\section{The Maki--de Gennes equivalence of pair breakers}

\subsection{Model and statement}

Consider a weak-coupling singlet superconductor with an isotropic Fermi surface, Fermi velocity $v$, density of states $N_0$ per spin and volume, and a local attraction $V$ cut off at the energy $E_c$. Nonmagnetic impurities give a scattering time $\tau$, a mean free path $\ell=v\tau$ and a diffusion constant $D=v^2\tau/3$. Static, randomly oriented impurity spins scatter at the Born rate $1/\tau_s\ll1/\tau$. We use SI units, the signed electron charge $e$, and the Matsubara energies $\epsilon_n=(2n+1)\pi k_BT$.

The transition temperature $T_c$ is defined by the instability of the normal state against an infinitesimal pair potential $\Delta(\mathbf r)$. Screening currents are of second order in $\Delta$, so $\mathbf B=\nabla\times\mathbf A$ is the applied field. It couples to the orbital motion; the model has no Zeeman term. For a sample with insulating walls of normal $\mathbf n$, define the eigenvalue problem
\begin{equation}
\boldsymbol\Pi^2\phi_k=\lambda_k\phi_k,\qquad
\boldsymbol\Pi=-i\nabla-\frac{2e}{\hbar}\mathbf A,\qquad
\mathbf n\cdot\boldsymbol\Pi\,\phi_k=0\ \text{at the walls},
\label{eq:eig}
\end{equation}
with lowest eigenvalue $\lambda_0$. If a phase gradient $q$ is imposed along $x$, the problem is restricted to functions whose $x$ dependence is $e^{iqx}$.

We shall show that field, phase gradient and impurity spins enter $T_c$ through a single energy $\alpha$, in the Abrikosov--Gor'kov equation
\begin{equation}
\ln\frac{T_{c0}}{T_c}=\psi\!\left(\frac12+\frac{\alpha}{2\pi k_BT_c}\right)-\psi\!\left(\frac12\right),
\qquad
\alpha=\frac{\hbar D}{2}\lambda_0+\frac{\hbar}{\tau_s}.
\label{eq:AG}
\end{equation}
Here $\psi$ is the digamma function and $T_{c0}$ is the transition temperature at $\alpha=0$. Each derivation will arrive at the condition
\begin{equation}
\frac{1}{N_0V}=2\pi k_BT_c\sum_{0<\epsilon_n<E_c}\frac{1}{\epsilon_n+\alpha}.
\label{eq:gap}
\end{equation}
For $E_c\gg k_BT_{c0},\alpha$ this is equivalent to the first of Eqs.~\eqref{eq:AG}. Indeed, at $\alpha=0$ and temperature $T$ the right side equals $\ln(2e^\gamma E_c/\pi k_BT)$, where $e^\gamma$ is the exponential of Euler's constant, and at $T_{c0}$ this logarithm equals $1/N_0V$. Subtracting Eq.~\eqref{eq:gap} from the $\alpha=0$ sum at $T_c$ leaves $\ln(T_{c0}/T_c)$ on one side and on the other the convergent series
\begin{equation}
\sum_{n\ge0}\left(\frac{1}{n+\frac12}-\frac{1}{n+\frac12+\rho}\right)
=\psi\!\left(\tfrac12+\rho\right)-\psi\!\left(\tfrac12\right),
\qquad \rho=\frac{\alpha}{2\pi k_BT_c}.
\end{equation}
Since $\psi(z)\to\ln z$ at large $z$ and $\psi(\frac12)=-\gamma-2\ln2$, the transition temperature vanishes at
\begin{equation}
\alpha_c=\frac{\pi k_BT_{c0}}{2e^\gamma}.
\label{eq:ac}
\end{equation}

\subsection{First derivation: decay of time-reversal correlations}

\paragraph{Pair susceptibility.}
Let $H$ be the one-electron Hamiltonian, including walls, disorder, field and impurity spins. Its spinor eigenstates $|\mu\rangle$ have energies $\xi_\mu$ measured from the Fermi level. With $K$ the time-reversal operator, the states $|\bar\nu\rangle=K|\nu\rangle$ are eigenstates of $\bar H=KHK^{-1}$ with energies $\xi_\nu$. A singlet pair potential adds the term $\frac12\sum_{\mu\nu}\langle\mu|\Delta|\bar\nu\rangle c_\mu^\dagger c_\nu^\dagger$ and its adjoint. To second order the free energy changes by
\begin{equation}
\delta F=\frac1V\int|\Delta|^2d^3r-\frac12\sum_{\mu\nu}|\langle\mu|\Delta|\bar\nu\rangle|^2\,
\frac{\tanh\frac{\xi_\mu}{2k_BT}+\tanh\frac{\xi_\nu}{2k_BT}}{2(\xi_\mu+\xi_\nu)}.
\label{eq:dF}
\end{equation}
The last fraction equals $k_BT\sum_n[(\xi_\mu-i\epsilon_n)(\xi_\nu+i\epsilon_n)]^{-1}$, summed over all integers $n$. We take the disorder-averaged weight of the matrix elements to be a function of $\omega=\xi_\mu-\xi_\nu$, independent of the mean energy. The integral over energy at fixed $\omega$ then follows from one residue. For $\epsilon_n>0$,
\begin{equation}
\int\frac{d\xi}{(\xi+\omega-i\epsilon_n)(\xi+i\epsilon_n)}
=\frac{2\pi}{2\epsilon_n+i\omega}
=\frac{2\pi}{\hbar}\int_0^\infty e^{-(2\epsilon_n+i\omega)t/\hbar}\,dt,
\end{equation}
and negative $\epsilon_n$ give the complex conjugate. Introduce the disorder-averaged correlation function
\begin{equation}
g(t)=\frac{\sum_{\mu\nu}\delta(\xi_\mu)\,|\langle\mu|\Delta|\bar\nu\rangle|^2\,e^{-i(\xi_\mu-\xi_\nu)t/\hbar}}{2N_0\int|\Delta|^2d^3r},
\label{eq:g}
\end{equation}
for which completeness gives $g(0)=1$. The condition $\delta F=0$ becomes
\begin{equation}
\frac{1}{N_0V}=\frac{4\pi k_BT}{\hbar}\sum_{0<\epsilon_n<E_c}\operatorname{Re}\int_0^\infty e^{-2\epsilon_nt/\hbar}\,g(t)\,dt.
\label{eq:gapg}
\end{equation}
If $\bar H=H$ and $\Delta$ is uniform, the matrix elements connect states of equal energy, so $g=1$ and $T_c=T_{c0}$. We call a time-reversal-breaking perturbation \emph{ergodic} if it makes $g$ decay exponentially,
\begin{equation}
g(t)=e^{-2\alpha t/\hbar}.
\label{eq:erg}
\end{equation}
The time integral in Eq.~\eqref{eq:gapg} is then $\hbar/[2(\epsilon_n+\alpha)]$, and Eq.~\eqref{eq:gap} follows, whatever the origin of the decay. It remains to calculate $\alpha$.

\paragraph{Orbital decay.}
The numerator of Eq.~\eqref{eq:g} is $\operatorname{Tr}[\Delta^*\delta(H)e^{-iHt/\hbar}\Delta\,e^{i\bar Ht/\hbar}]$. In position space it contains the amplitude to go from $\mathbf r_0$ to $\mathbf r_t$ under $H$, multiplied by the conjugate of the same amplitude under $\bar H$. In the semiclassical approximation we retain pairs of identical paths. Their dynamical phases cancel, while their magnetic phases add because $\bar H$ contains $-\mathbf A$. Without impurity spins,
\begin{equation}
g(t)=\frac{\big\langle\Delta^*(\mathbf r_t)\,e^{i\theta}\,\Delta(\mathbf r_0)\big\rangle_{\rm paths}}{\overline{|\Delta|^2}},
\qquad \theta=\frac{2e}{\hbar}\int_{\rm path}\mathbf A\cdot d\mathbf r.
\label{eq:paths}
\end{equation}
The paths are random walks with uniformly distributed starting points, and a bar over a function of position denotes its volume average.

Let $w(\mathbf r,t)$ be the mean of $e^{i\theta}\Delta(\mathbf r_0)$ over walks ending at $\mathbf r$. A step $\mathbf s$ shifts the argument and appends a phase, which together amount to the operator $e^{-i\mathbf s\cdot\boldsymbol\Pi}$. In a time $\delta t$ the steps have $\langle\mathbf s\rangle=0$ and $\langle s_is_j\rangle=2D\,\delta t\,\delta_{ij}$, so the operator averages to $1-D\,\delta t\,\boldsymbol\Pi^2$. Hence $\partial_tw=-D\boldsymbol\Pi^2w$ with $w(\mathbf r,0)=\Delta(\mathbf r)$. A reflecting wall transmits no flux of $w$, which is the boundary condition of Eq.~\eqref{eq:eig}. Expanding $\Delta$ in the orthonormal $\phi_k$, with coefficients $a_k$ scaled to $\sum_k|a_k|^2=1$, we find
\begin{equation}
g(t)=\sum_k|a_k|^2e^{-D\lambda_kt}.
\end{equation}
The right side of Eq.~\eqref{eq:gapg} is largest for $\Delta\propto\phi_0$. This mode becomes unstable first, and it obeys Eq.~\eqref{eq:erg} with $\alpha=\hbar D\lambda_0/2$.

\paragraph{Spin decay.}
Along a path the exchange field acts on the spin through a unitary matrix $U$, and the reversed field of $\bar H$ through $\bar U$. Equation~\eqref{eq:paths} acquires the factor $\frac12\operatorname{tr}M$, with $M=U\bar U^\dagger$. During $\delta t$,
\begin{equation}
M\to e^{-i\boldsymbol\eta\cdot\boldsymbol\sigma}\,M\,e^{-i\boldsymbol\eta\cdot\boldsymbol\sigma},
\end{equation}
where $\boldsymbol\sigma$ denotes the Pauli matrices. We take the small vectors $\boldsymbol\eta$ to be isotropic and independent of each other and of the path. Their mean square is the Born scattering probability, $\langle\eta^2\rangle=\delta t/\tau_s$. By isotropy the mean of $M$ is proportional to the unit matrix, and each step multiplies it by $\langle\cos2\eta\rangle=1-2\,\delta t/\tau_s$. The spin factor is therefore $e^{-2t/\tau_s}$. Statistically independent factors in $g$ multiply, so their exponents add. This gives $\alpha=\hbar D\lambda_0/2+\hbar/\tau_s$ and completes Eq.~\eqref{eq:AG}.

\paragraph{Small samples.}
Choose the gauge $\nabla\cdot\mathbf A=0$, $\mathbf n\cdot\mathbf A=0$, and take $\Delta\propto e^{i\mathbf q\cdot\mathbf r}$ with $\mathbf q$ parallel to the walls ($\mathbf q=0$ in a grain). A step changes the total phase in Eq.~\eqref{eq:paths} by $(2e\mathbf A/\hbar-\mathbf q)\cdot\mathbf s$. In this gauge the increments have zero mean and are uncorrelated, so the variance of the phase is $2Dt\,\overline{|2e\mathbf A/\hbar-\mathbf q|^2}$. If the electron crosses the sample many times before the variance reaches unity, the central limit theorem makes the phase Gaussian. Then $g$ is the exponential of minus half the variance, and
\begin{equation}
\alpha_{\rm orb}=\frac{\hbar D}{2}\,\overline{\left|\frac{2e}{\hbar}\mathbf A-\mathbf q\right|^2}.
\label{eq:var}
\end{equation}
For a film $|z|<d/2$ in a parallel field, $\mathbf A=Bz\,\hat{\mathbf x}$ and $\overline{A^2}=B^2d^2/12$. For a sphere of radius $R$, $\mathbf A=\frac12\mathbf B\times\mathbf r$, the mean square distance from the axis is $2R^2/5$, and $\overline{A^2}=B^2R^2/10$. Thus
\begin{equation}
\alpha_{\rm film}=\frac{De^2B^2d^2}{6\hbar},\qquad
\alpha_{\rm sphere}=\frac{De^2B^2R^2}{5\hbar},\qquad
\alpha_q=\frac{\hbar Dq^2}{2}.
\label{eq:three}
\end{equation}
In a film with both a field and a phase gradient, the cross term in Eq.~\eqref{eq:var} is proportional to $\bar z=0$, so $\alpha_{\rm orb}=\alpha_{\rm film}+\alpha_q$.

\subsection{Second derivation: the quasiclassical transport equation}

\paragraph{Diffusion limit.}
We now start from Eilenberger's equation for the anomalous propagator $f(\mathbf r,\hat{\mathbf k},\epsilon_n)$, where $\hat{\mathbf k}$ is the direction on the Fermi surface. For isotropic Born scattering, to first order in $\Delta$ and for $\epsilon_n>0$, it reads
\begin{equation}
\big(2\epsilon_n+i\hbar v\,\hat{\mathbf k}\cdot\boldsymbol\Pi\big)f
=2\Delta+\frac{\hbar}{\tau}(f_0-f)-\frac{\hbar}{\tau_s}(f_0+f),
\label{eq:eil}
\end{equation}
with $f_0$ the angular average of $f$. The two terms that scatter into the direction $\hat{\mathbf k}$ have opposite signs because the exchange potential is odd under time reversal. Self-consistency requires
\begin{equation}
\Delta=2\pi k_BT\,N_0V\sum_{0<\epsilon_n<E_c}f_0.
\label{eq:sc}
\end{equation}
For variations that are slow on the scale $\ell$ we retain two angular harmonics, $f=f_0+\hat{\mathbf k}\cdot\mathbf f_1$. The zeroth and first moments of Eq.~\eqref{eq:eil} are
\begin{equation}
\Big(2\epsilon_n+\frac{2\hbar}{\tau_s}\Big)f_0+\frac{i\hbar v}{3}\boldsymbol\Pi\cdot\mathbf f_1=2\Delta,
\qquad
\Big(2\epsilon_n+\frac{\hbar}{\tau}+\frac{\hbar}{\tau_s}\Big)\mathbf f_1=-i\hbar v\,\boldsymbol\Pi f_0.
\end{equation}
The nonmagnetic rate has cancelled from the first equation. In the dirty limit it dominates the bracket of the second, so $\mathbf f_1=-i\ell\,\boldsymbol\Pi f_0$. Substitution yields the linearized Usadel equation
\begin{equation}
\Big(\epsilon_n+\frac{\hbar}{\tau_s}+\frac{\hbar D}{2}\boldsymbol\Pi^2\Big)f_0=\Delta.
\label{eq:us}
\end{equation}
At a specular wall $f$ is the same for incident and reflected directions. Hence $\mathbf n\cdot\mathbf f_1=0$, that is, $\mathbf n\cdot\boldsymbol\Pi f_0=0$.

The eigenfunctions of Eq.~\eqref{eq:eig} therefore diagonalize Eq.~\eqref{eq:us}. For $\Delta\propto\phi_k$,
\begin{equation}
f_0=\frac{\Delta}{\epsilon_n+\alpha_k},\qquad \alpha_k=\frac{\hbar D}{2}\lambda_k+\frac{\hbar}{\tau_s},
\end{equation}
and Eq.~\eqref{eq:sc} becomes Eq.~\eqref{eq:gap} with $\alpha=\alpha_k$. Every term of the sum decreases with $\alpha_k$, so the lowest eigenvalue fixes $T_c$. This is Eq.~\eqref{eq:AG}. The spin and orbital contributions add because the spin term is a multiple of the identity operator.

\paragraph{Eigenvalues.}
In both geometries Eq.~\eqref{eq:eig} reduces to $(-\nabla^2+W)\phi=\lambda\phi$ with vanishing normal derivative. The unperturbed ground state is constant. Put $\phi=1+u+\dots$, with $u$ of first order in $W$. The first-order equation, and the volume average of the second-order equation integrated by parts, give
\begin{equation}
\nabla^2u=W-\overline W,\qquad
\lambda_0=\overline W-\overline{|\nabla u|^2}+\dots
\label{eq:pt}
\end{equation}

For the film, with $p=2eB/\hbar$ and the factor $e^{iqx}$ split off, $W=(q-pz)^2$. The term $-2qpz$ produces $du/dz=-qp\,(z^2-d^2/4)$, whose mean square is $q^2p^2d^4/30$. For $|p|d^2\ll1$ and $|q|d\lesssim1$,
\begin{equation}
\lambda_0=q^2+\frac{p^2d^2}{12}-\frac{q^2p^2d^4}{30}+O(p^4d^6).
\label{eq:film}
\end{equation}
Multiplied by $\hbar D/2$, the first two terms are $\alpha_q$ and $\alpha_{\rm film}$. The third is the leading departure from their additivity.

For the sphere, measure lengths in units of $R$, take the polar axis along $\mathbf B$, and set $b=|e|BR^2/\hbar$. For azimuthal quantum number $m$, with its sign chosen to match that of $e$,
\begin{equation}
R^2\boldsymbol\Pi^2=-\nabla^2-2bm+b^2r^2\sin^2\vartheta.
\end{equation}
The angular part of $-\nabla^2$ is at least $|m|(|m|+1)$ inside the unit sphere, so for $b<1$ the eigenvalues with $m\ne0$ are at least $2-2b$. A constant trial function bounds the lowest $m=0$ eigenvalue from above by $2b^2/5$. For $b\le4/5$ the ground state therefore has $m=0$, and $W=b^2r^2\sin^2\vartheta$. With the Legendre polynomial $P_2$, Eq.~\eqref{eq:pt} is solved by
\begin{equation}
u=b^2(r^4-2r^2)\left[\frac1{30}-\frac{P_2(\cos\vartheta)}{21}\right],
\qquad
\lambda_0R^2=\frac25b^2-Cb^4+\dots,
\label{eq:sph}
\end{equation}
where the volume average of $|\nabla u|^2/b^4$ gives $C$ = 0.00468. The first term, multiplied by $\hbar D/2R^2$, is $\alpha_{\rm sphere}$. All three results in Eq.~\eqref{eq:three} are thus recovered.

\subsection{A model grain}

Take a dirty metal grain of radius 20 nm, with the assumed model parameters $T_{c0}$ = 4 K, $v$ = 2 × 10⁶ m/s and $\ell$ = 3 nm. Then $D$ = 20 cm$^2$/s, $\ell/R$ = 0.15 and $k_BT_{c0}\tau/\hbar$ = 7.9 × 10⁻⁴. Equation~\eqref{eq:ac} gives $\alpha_c$ = 0.304 meV. Without impurity spins, $\alpha_{\rm sphere}$ reaches this value at 1.12 T. There $b$ = 0.680, which is below $4/5$, and the $b^4$ term of Eq.~\eqref{eq:sph} is 0.54\% of the leading term.

The table gives the model's $T_c$ from Eqs.~\eqref{eq:AG} and \eqref{eq:three}, without impurity spins and with an assumed $\tau_s$ = 20 ps, which adds 0.0329 meV to $\alpha$.

\begin{center}
\begin{tabular}{cccc}
\hline
$B$ (T) & $\alpha_{\rm sphere}$ (meV) & $T_c$ without spins (K) & $T_c$ with spins (K)\\
\hline
0 & 0 & 4.00 & 3.70\\
0.25 & 0.0152 & 3.86 & 3.55\\
0.5 & 0.0608 & 3.43 & 3.11\\
0.75 & 0.137 & 2.67 & 2.32\\
\hline
\end{tabular}
\end{center}

By the equivalence, the temperature 3.43 K found at 0.5 T also results for the same model metal in three other situations: a film of thickness $d=\sqrt{6/5}\,R$ = 21.9 nm in the same field applied parallel to it, a phase gradient of 0.00961 nm$^{-1}$ at zero field, or impurity spins with $\tau_s$ = 10.8 ps at zero field.

The addition of the orbital and spin terms in Eq.~\eqref{eq:AG} is illustrated by the plot of $T_c$ against $B$ for the grain of radius 20 nm, with $\alpha=\alpha_{\rm sphere}+\hbar/\tau_s$, without spins and for $\tau_s$ = 20 ps and 10.8 ps. The lowest curve starts at the 3.43 K that the curve without spins reaches at 0.5 T, because the two points have the same $\alpha$. Each curve falls to zero where the sum reaches $\alpha_c$, so the spins lower the critical field from 1.12 T to 1.06 T and 1.00 T, respectively.

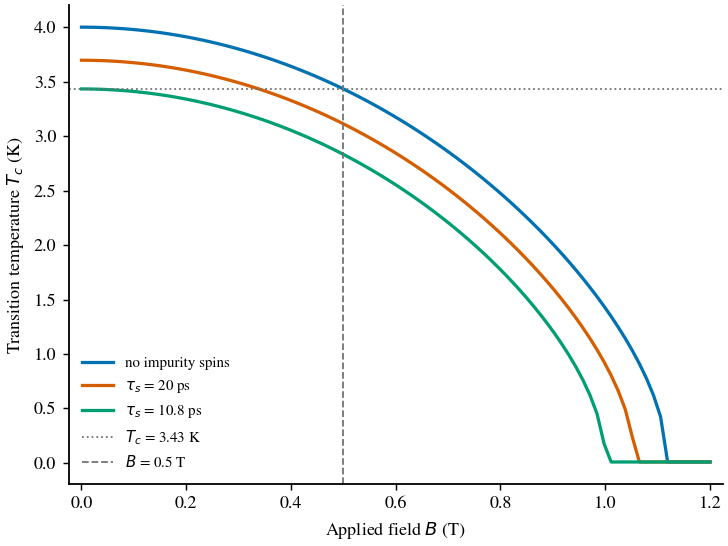

\subsection{What each route assumes}

Both routes use weak-coupling mean-field theory with a local singlet interaction, a continuous spectrum with constant $N_0$, and an average over disorder. Both are linear in $\Delta$, so they locate the instability of the normal state. Both require a Fermi wavelength much shorter than $\ell$. The form $\hbar D\lambda_0/2$ requires diffusive motion: $\ell\ll d,R$, $\ell^2\lambda_0\ll1$ and $(k_BT_c+\alpha)\tau\ll\hbar$.

The first route obtains the digamma equation from two premises: the averaged matrix elements depend on the energy difference and not on the mean energy, and $g(t)$ is exponential. This step uses no model of the scattering, so it covers any perturbation that is ergodic in the sense of Eq.~\eqref{eq:erg}. Breaking time reversal is not sufficient. A uniform exchange term $h\sigma_z$ gives $M=e^{-2iht\sigma_z/\hbar}$ and $g=\cos(2ht/\hbar)$, which replaces $1/(\epsilon_n+\alpha)$ by $\epsilon_n/(\epsilon_n^2+h^2)$; no constant $\alpha$ reproduces this. To evaluate $\alpha$, the route further assumes pairs of identical diffusive paths and independent small spin rotations. Its Gaussian phase average was derived under the premise $\lambda_0d^2\ll1$ or $\lambda_0R^2\ll1$, and additivity rests on the independence of the contributions to the decay.

The second route assumes the transport equation~\eqref{eq:eil}, with isotropic Born scattering, static unpolarized impurity spins and specular walls, and truncates it after the first angular harmonic. It makes no assumption about a time correlation: the single denominator $\epsilon_n+\alpha$ follows from the eigenfunction expansion. Within the diffusion limit, Eq.~\eqref{eq:AG} holds for any sample size, with $\lambda_0$ taken from Eq.~\eqref{eq:eig}. The closed forms for film and sphere require in addition the weak-field expansions \eqref{eq:film} and \eqref{eq:sph}. The spin term adds to any orbital eigenvalue, whereas field and phase gradient add up to the cross term in Eq.~\eqref{eq:film}.